# Overlap formula, purity and the bound on $|W|$

## Premises and conventions

I start with one Cartesian degree of freedom on the whole real line, with $[\hat x,\hat p]=i\hbar$ and $\hat p=-i\hbar\,\partial/\partial x$ in the position representation. Operators of position and momentum carry hats, and plain $x,p$ label a point of phase space. Integrals without limits run over the whole line in each variable.

A state is a Hermitian, positive density operator of unit trace. By the spectral theorem it can be written with orthonormal $\psi_n$ as

$$\rho=\sum_n\lambda_n|\psi_n\rangle\langle\psi_n|,\qquad \lambda_n\ge 0,\qquad \sum_n\lambda_n=1. \tag{1}$$

I assume that the kernel $\rho(u,v)=\langle u|\rho|v\rangle$ is smooth and that it and its derivatives fall off faster than any power. This permits Fourier inversion and the changes in the order of integration below. I define the Wigner function by

$$W(x,p)=\frac{1}{2\pi\hbar}\int dy\;e^{-ipy/\hbar}\,\rho\!\left(x+\tfrac y2,\,x-\tfrac y2\right). \tag{2}$$

Hermiticity gives $\rho(u,v)^*=\rho(v,u)$. Conjugating (2) and substituting $y\to-y$ therefore returns (2), so $W$ is real. Fourier inversion, in the form

$$\int dp\;e^{-ipy/\hbar}=2\pi\hbar\,\delta(y), \tag{3}$$

gives $\int W\,dp=\rho(x,x)$, and a further integration gives $\iint W\,dx\,dp=\operatorname{Tr}\rho=1$. In this convention $W$ has the dimension of an inverse action.

## The overlap formula

I take two states $\rho_A,\rho_B$ and write (2) for each, with integration variables $y$ and $y'$. In the product $W_AW_B$ the momentum appears through the single factor $e^{-ip(y+y')/\hbar}$. By (3), its integral over $p$ is $2\pi\hbar\,\delta(y+y')$. This cancels one of the two prefactors and sets $y'=-y$:

$$\iint W_AW_B\,dx\,dp=\frac{1}{2\pi\hbar}\iint dx\,dy\;\rho_A\!\left(x+\tfrac y2,x-\tfrac y2\right)\rho_B\!\left(x-\tfrac y2,x+\tfrac y2\right).$$

Next I change to $u=x+y/2$ and $v=x-y/2$. The Jacobian determinant is $\partial(u,v)/\partial(x,y)=-1$, so $dx\,dy=du\,dv$. Completeness of the position states turns the double integral on the right into a trace:

$$\iint du\,dv\;\langle u|\rho_A|v\rangle\langle v|\rho_B|u\rangle=\int du\;\langle u|\rho_A\rho_B|u\rangle .$$

I have thus obtained the overlap formula

$$\boxed{\operatorname{Tr}(\rho_A\rho_B)=2\pi\hbar\iint W_A\,W_B\,dx\,dp.} \tag{4}$$

To find its range, I expand $\rho_A$ as in (1) and $\rho_B$ with eigenvalues $\lambda'_m$ and eigenvectors $\psi'_m$:

$$\operatorname{Tr}(\rho_A\rho_B)=\sum_{n,m}\lambda_n\lambda'_m\,|\langle\psi_n|\psi'_m\rangle|^2 .$$

Each squared overlap lies between 0 and 1 by the Cauchy–Schwarz inequality. The weights $\lambda_n\lambda'_m$ are non-negative and sum to 1, so (4) also lies between 0 and 1. For two pure states the sum has one term, and (4) equals $|\langle\psi_A|\psi_B\rangle|^2$.

Now suppose that $\operatorname{Tr}(\rho_A\rho_B)=0$ and that $W_A>0$ everywhere. A non-negative $W_B$ of unit integral would make the right side of (4) positive. Hence $W_B$ must be negative somewhere.

## Purity

Setting $\rho_A=\rho_B=\rho$ in (4) gives the purity,

$$\boxed{\mathcal P\equiv\operatorname{Tr}\rho^2=2\pi\hbar\iint W^2\,dx\,dp.} \tag{5}$$

From (1), $\mathcal P=\sum_n\lambda_n^2>0$ and $1-\mathcal P=\sum_n\lambda_n(1-\lambda_n)\ge0$. The last sum vanishes when every $\lambda_n$ is 0 or 1, and is positive otherwise. So $\mathcal P=1$ for a pure state and $\mathcal P<1$ for a mixed one.

I define the effective phase-space area of a state as $\mathcal A=\left(\iint W^2\,dx\,dp\right)^{-1}$. Equation (5) then says that $\mathcal A=2\pi\hbar/\mathcal P\ge2\pi\hbar$, with equality for pure states.

## The Wigner function as a mean parity

Parity about the origin acts as $(\Pi\psi)(q)=\psi(-q)$. It is Hermitian and obeys $\Pi^2=1$. To move its centre to $(x,p)$, I use the unitary displacement

$$D=e^{i(p\hat x-x\hat p)/\hbar}=e^{-ipx/2\hbar}\,e^{ip\hat x/\hbar}\,e^{-ix\hat p/\hbar}.$$

The factorization is the Baker–Campbell–Hausdorff formula for two operators whose commutator is a number, here $[ip\hat x/\hbar,\,-ix\hat p/\hbar]=ipx/\hbar$. The last factor translates a wave function by $x$, and $D^\dagger$ follows from reversing the signs of $x$ and $p$. Therefore

$$(D\psi)(q)=e^{ip(q-x/2)/\hbar}\,\psi(q-x),\qquad (D^\dagger\psi)(q)=e^{-ip(q+x/2)/\hbar}\,\psi(q+x).$$

I define parity about $(x,p)$ as $\Pi_{x,p}=D\,\Pi\,D^\dagger$. Since $D^\dagger\hat xD=\hat x+x$ and $D^\dagger\hat pD=\hat p+p$, conjugation with $\Pi_{x,p}$ sends $\hat x\to2x-\hat x$ and $\hat p\to2p-\hat p$, which is the reflection through that point.

I apply the three factors in turn. The first two give

$$(\Pi D^\dagger\psi)(q)=e^{ip(q-x/2)/\hbar}\,\psi(x-q).$$

The final $D$ replaces $q$ by $q-x$ and multiplies by $e^{ip(q-x/2)/\hbar}$, so

$$(\Pi_{x,p}\psi)(q)=e^{2ip(q-x)/\hbar}\,\psi(2x-q). \tag{6}$$

In the expectation value of (6) I substitute $q=x-y/2$. The measure contributes a factor $1/2$, and the phase becomes $e^{-ipy/\hbar}$:

$$\langle\psi|\Pi_{x,p}|\psi\rangle=\frac12\int dy\;e^{-ipy/\hbar}\,\psi\!\left(x+\tfrac y2\right)\psi^*\!\left(x-\tfrac y2\right).$$

By (2), the right side is $\pi\hbar$ times the Wigner function of $|\psi\rangle\langle\psi|$. For a mixed state I sum over the $\psi_n$ with the weights $\lambda_n$. Sum and integral may be exchanged, because Cauchy–Schwarz bounds the integral of the modulus of each integrand by 2 and the weights sum to 1. The result is

$$\boxed{W(x,p)=\frac{1}{\pi\hbar}\operatorname{Tr}\!\left(\rho\,\Pi_{x,p}\right).} \tag{7}$$

## The bound

Being unitarily equivalent to $\Pi$, the operator $\Pi_{x,p}$ is Hermitian and squares to 1. Thus $Q_\pm=(1\pm\Pi_{x,p})/2$ are orthogonal projectors on the states that are even and odd about $(x,p)$. Their probabilities are

$$w_\pm=\operatorname{Tr}(\rho\,Q_\pm)=\sum_n\lambda_n\|Q_\pm\psi_n\|^2\ge0,\qquad w_++w_-=1.$$

Equation (7) reads $\pi\hbar W=w_+-w_-$, or

$$w_\pm=\tfrac12\left[1\pm\pi\hbar\,W(x,p)\right]. \tag{8}$$

Both probabilities are non-negative, so

$$\boxed{|W(x,p)|\le\frac{1}{\pi\hbar}.} \tag{9}$$

The value $+1/(\pi\hbar)$ is equivalent to $w_-=0$, which means that every $\psi_n$ with $\lambda_n>0$ is even about $(x,p)$. The value $-1/(\pi\hbar)$ likewise means that every such $\psi_n$ is odd. A mixed state can therefore reach the bound: an equal mixture of two orthonormal even states does so with $\mathcal P=1/2$.

For $f$ Cartesian degrees of freedom I read $x,p,y$ as vectors and give (2) the prefactor $(2\pi\hbar)^{-f}$. Equation (3) supplies one factor $2\pi\hbar$ per coordinate, and the substitution $q=x-y/2$ supplies one factor $1/2$ per coordinate. The total parity is a product of $f$ commuting reflections, so it is again Hermitian with square 1. The same steps give

$$\operatorname{Tr}(\rho_A\rho_B)=(2\pi\hbar)^f\iint W_AW_B\,d^fx\,d^fp,\qquad |W|\le(\pi\hbar)^{-f}.$$

No step requires $\rho$ to factorize, so these relations include entangled states.

## Oscillator states

A harmonic oscillator of mass $\mu$, angular frequency $\omega$ and centre $a$ has the length scale $s=\sqrt{\hbar/\mu\omega}$. Its level $v$ has parity $(-1)^v$ about $(a,0)$. With $\xi=(x-a)/s$, the two lowest eigenfunctions are $\phi_0=(\pi s^2)^{-1/4}e^{-\xi^2/2}$ and $\phi_1=\sqrt2\,\xi\,\phi_0$.

For $\phi_0$ the kernel in (2) is $(\pi s^2)^{-1/2}e^{-\xi^2}e^{-y^2/4s^2}$. For $\phi_1$ it has the extra factor $2\xi^2-y^2/2s^2$. With $\kappa=ps/\hbar$, the Gaussian transform is

$$\int dy\;e^{-ipy/\hbar}\,e^{-y^2/4s^2}=2s\sqrt\pi\,e^{-\kappa^2}.$$

Differentiating twice with respect to $p$ shows that an extra $y^2$ in the integrand multiplies this by $2s^2(1-2\kappa^2)$. Writing $t=\xi^2+\kappa^2$, I find

$$W_0=\frac{e^{-t}}{\pi\hbar},\qquad W_1=\frac{(2t-1)\,e^{-t}}{\pi\hbar}. \tag{10}$$

At the centre these take the values $+1/(\pi\hbar)$ and $-1/(\pi\hbar)$, so the constant in (9) cannot be lowered.

I check (5) on the mixture with weight $1-\eta$ in $\phi_0$ and weight $\eta$ in $\phi_1$, where $0\le\eta\le1$. Integration over the polar angle in the $(\xi,\kappa)$ plane replaces $dx\,dp$ by $\pi\hbar\,dt$, so

$$\mathcal P=2\int_0^\infty(1-2\eta+2\eta t)^2e^{-2t}\,dt=(1-2\eta)^2+2\eta(1-2\eta)+2\eta^2=(1-\eta)^2+\eta^2 .$$

This is the sum of the squared eigenvalues, as required.

## Illustration: the 0–0 factor in a model of $\mathrm{N_2\to N_2^+}$

I model the neutral molecule (N) and one electronic state of the ion (I) as non-rotating harmonic oscillators with the same reduced mass $\mu$. The coordinate $x$ is the bond length minus its neutral equilibrium value, extended over the whole line. The ion's minimum lies at $x=d$.

I assume Born–Oppenheimer product states and a sudden ionization whose electronic amplitude is independent of $x$ and of the final vibrational level. Starting from the neutral ground level, the ion is then left in level $v$ with probability $F_{0v}=|\langle\phi_v^{\rm I}|\phi_0^{\rm N}\rangle|^2$, the Franck–Condon factor. Completeness of the ion's levels gives $\sum_vF_{0v}=1$.

Inserting the two ground-state functions from (10) into (4) gives

$$F_{00}=\frac{2}{\pi\hbar}\int dx\;e^{-x^2/s_{\rm N}^2-(x-d)^2/s_{\rm I}^2}\int dp\;e^{-p^2L^2/\hbar^2},\qquad L^2=s_{\rm N}^2+s_{\rm I}^2 .$$

The momentum integral is $\sqrt\pi\,\hbar/L$. In the position integral I complete the square,

$$\frac{x^2}{s_{\rm N}^2}+\frac{(x-d)^2}{s_{\rm I}^2}=\frac{L^2}{s_{\rm N}^2s_{\rm I}^2}\left(x-\frac{d\,s_{\rm N}^2}{L^2}\right)^2+\frac{d^2}{L^2},$$

and obtain $\sqrt\pi\,(s_{\rm N}s_{\rm I}/L)\,e^{-d^2/L^2}$. Multiplying the factors, I arrive at

$$F_{00}=\frac{2s_{\rm N}s_{\rm I}}{L^2}\,e^{-d^2/L^2}=\frac{2\sqrt{\omega_{\rm N}\omega_{\rm I}}}{\omega_{\rm N}+\omega_{\rm I}}\exp\!\left[-\frac{\mu\,\omega_{\rm N}\omega_{\rm I}\,d^2}{\hbar\,(\omega_{\rm N}+\omega_{\rm I})}\right]. \tag{11}$$

The parity formula gives a sum rule for the same transition. The ion's even levels span the states that are even about $(d,0)$. Evaluating (8) at that point for the neutral ground state therefore yields

$$\sum_{v\ \rm even}F_{0v}=w_+=\tfrac12\left(1+e^{-d^2/s_{\rm N}^2}\right)\ge F_{00}. \tag{12}$$

For the numbers I take an atomic mass of 14 amu as given, so that $\mu$ is 7.0 amu. The assumed parameters of the model are vibrational wavenumbers $\tilde\nu=\omega/2\pi c$ of 2400 cm$^{-1}$ for the neutral and 2200 cm$^{-1}$ for the ion, with $c$ the speed of light, and a bond-length shift $d$ of 0.02 Å. The following values belong to this model.

| Quantity | Value |
|---|---|
| Neutral length scale $s_{\rm N}$ | 0.0448 Å |
| Ion length scale $s_{\rm I}$ | 0.0468 Å |
| Width factor $2s_{\rm N}s_{\rm I}/L^2$ | 0.9991 |
| Displacement factor $e^{-d^2/L^2}$ | 0.9091 |
| $F_{00}$ from (11) | 0.9082 |
| Mean parity of the neutral state about $(d,0)$ | 0.8193 |
| Even-level probability $w_+$ from (12) | 0.9096 |

The displacement factor is the smaller of the two factors in (11). The odd levels of the ion receive a total probability of 0.0904, and the even levels above $v=0$ receive 0.0014. The remainder is the phase-space overlap of the two ground states, the model's 0–0 Franck–Condon factor of 0.9082.

How closely does the parity bound (12) follow $F_{00}$ as the bond-length shift grows? I plot $F_{00}$, $w_\pm$ and the gap $w_+-F_{00}$ against $d$, holding $\mu$ at 7.0 amu and the wavenumbers at 2400 and 2200 cm$^{-1}$. The bound is nearly reached at the assumed shift of 0.02 Å, but once $d$ exceeds $s_{\rm N}$ the higher even levels take a growing share, and $F_{00}$ falls towards zero while $w_+$ and $w_-$ both approach $1/2$.

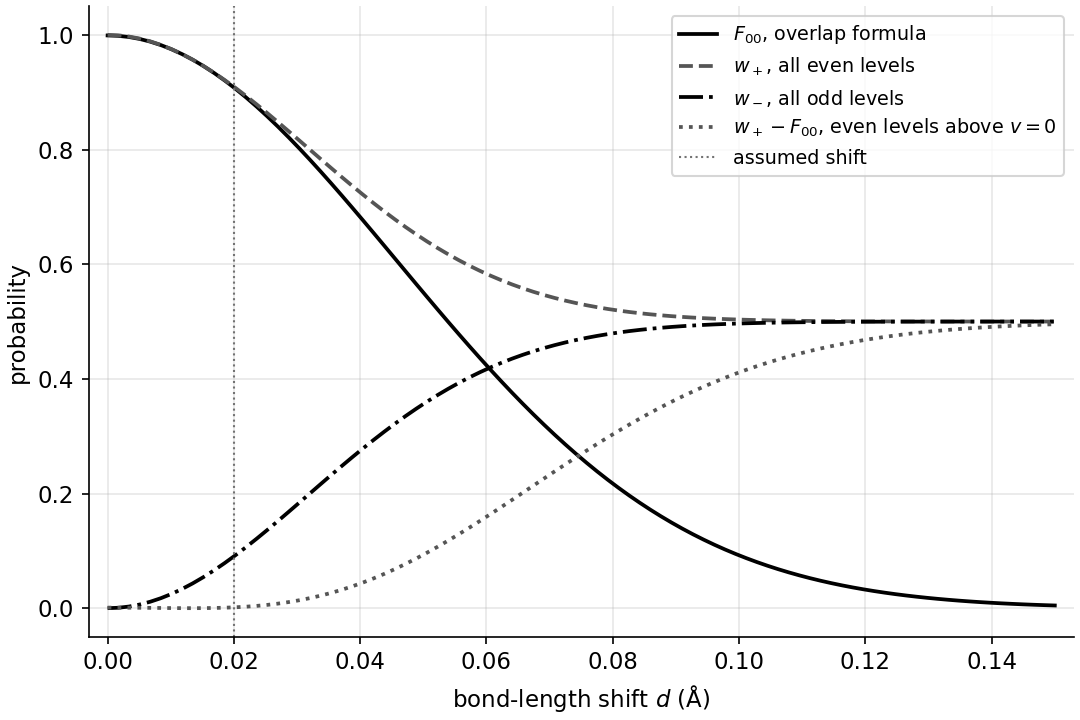

